# Margin comments on the Ostwald step rule: is the driving force linear?

**On the setting.** A model Fe-Co melt freezes at constant pressure without change of composition. Fcc is taken as the stable phase $s$, bcc as the metastable phase $m$. At $T_i$, phase $i$ and the melt have equal Gibbs energy, and $T_m<T_s$. Nuclei are spherical, with constant interface energies $\gamma_i$ and $\gamma_m<\gamma_s$. All entropies and heat capacities are per volume of solid formed, with thermal expansion neglected.

**On "the barrier".** Let $g_i>0$ be the Gibbs energy released per volume. The work $4\pi R^2\gamma_i-\tfrac43\pi R^3g_i$ peaks at $R=2\gamma_i/g_i$, where it equals

$$W_i=\frac{16\pi\gamma_i^3}{3g_i^2}.$$

Hence, below $T_m$, $W_m<W_s$ means $g_m>q\,g_s$, with $q=(\gamma_m/\gamma_s)^{3/2}$.

**On "it follows that".** Here the assumption enters: the entropy of fusion $\Delta S_i$ keeps its value at $T_i$, so $g_i=\Delta S_i(T_i-T)$. With $u=T_s-T$, $D=T_s-T_m$ and $r=q\,\Delta S_s/\Delta S_m$, the condition becomes $u-D>ru$. For $r<1$, bcc has the lower barrier once

$$u>u_0=\frac{D}{1-r}.$$

For $r\ge1$ no undercooling satisfies it. A crossover above 0 K needs the stricter $r<T_m/T_s$. The step rule is therefore conditional.

**On "linear".** Drop the assumption, and let $c_i$ be the heat capacity of the melt minus that of solid $i$, taken as constant. The entropy of fusion at $T$ is then $\Delta S_i-c_i\ln(T_i/T)$. Integrating it from $T$ to $T_i$ gives

$$g_i=\Delta S_i(T_i-T)-c_i\left[T_i-T-T\ln\frac{T_i}{T}\right].$$

To leading order in undercooling, the bracket is $(T_i-T)^2/(2T_i)$.

**On the shifted crossover.** Put $u=u_0+\delta$ into $g_m=q\,g_s$ and keep first order in $c_i$ and $\delta$. Since $u_0-D=ru_0$,

$$\Delta S_m(1-r)\,\delta=\frac{c_m r^2u_0^2}{2T_m}-\frac{q\,c_su_0^2}{2T_s},$$

$$\delta=\frac{u_0^2}{2\Delta S_m(1-r)}\left[\frac{c_m r^2}{T_m}-\frac{q\,c_s}{T_s}\right].$$

For positive $c_i$ both driving forces shrink. The loss for bcc delays the crossover, and the loss for fcc advances it.

**On the size.** The following parameters of the model melt are assumed:

| | fcc ($s$) | bcc ($m$) |
|---|---|---|
| $T_i$ (K) | 1750 | 1710 |
| $\Delta S_i$ (J cm⁻³ K⁻¹) | 1.1 | 1.0 |
| $\gamma_i$ (J m⁻²) | 0.30 | 0.24 |
| $c_i$ (J cm⁻³ K⁻¹) | 0.4 | 0.4 |

They give $r=$ 0.787 and $u_0=$ 188 K. The bcc term of $\delta$ is 12.0 K and the fcc term is −13.6 K, so $\delta=$ −1.54 K. The net shift is less than a fifth of either term. Solving $g_m=q\,g_s$ with the full logarithms gives −1.73 K.

**On the sign.** For $r<1$, $\delta$ has the sign of its bracket, $c_m r^2/T_m-q\,c_s/T_s$. If $c_m$ is instead assumed to be 0.5 J cm⁻³ K⁻¹, the formula gives $\delta=$ 1.46 K and the full logarithms give 1.49 K. The crossover now needs a larger undercooling than the linear rule states. With the other parameters held fixed, this change in $c_m$ reverses the direction of the correction.

The shift $\delta$ of the crossover from $u_0$ is plotted against $c_m$, from the first-order formula and from the full logarithms, with $c_s=$ 0.4 J cm⁻³ K⁻¹ and the other parameters of the table held fixed. Both curves rise with $c_m$ and change sign near 0.45 J cm⁻³ K⁻¹, so the crossover comes earlier than the linear rule states below this value and later above it.

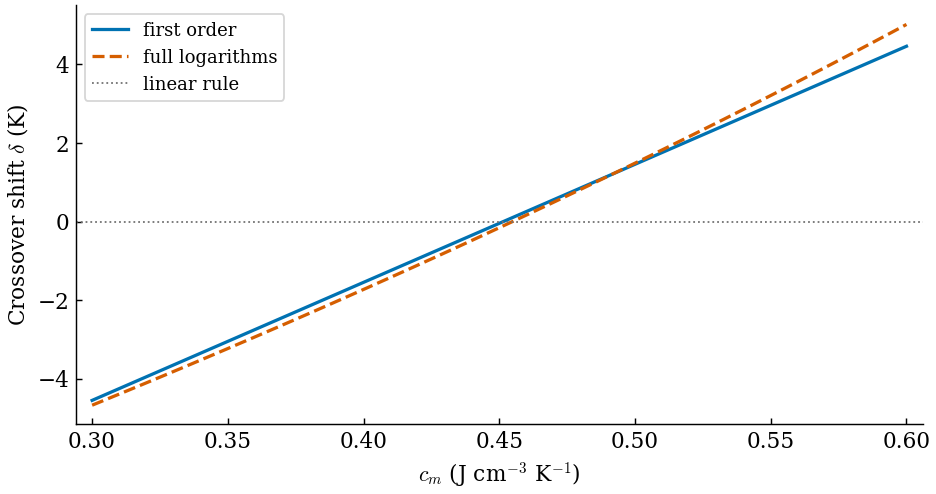

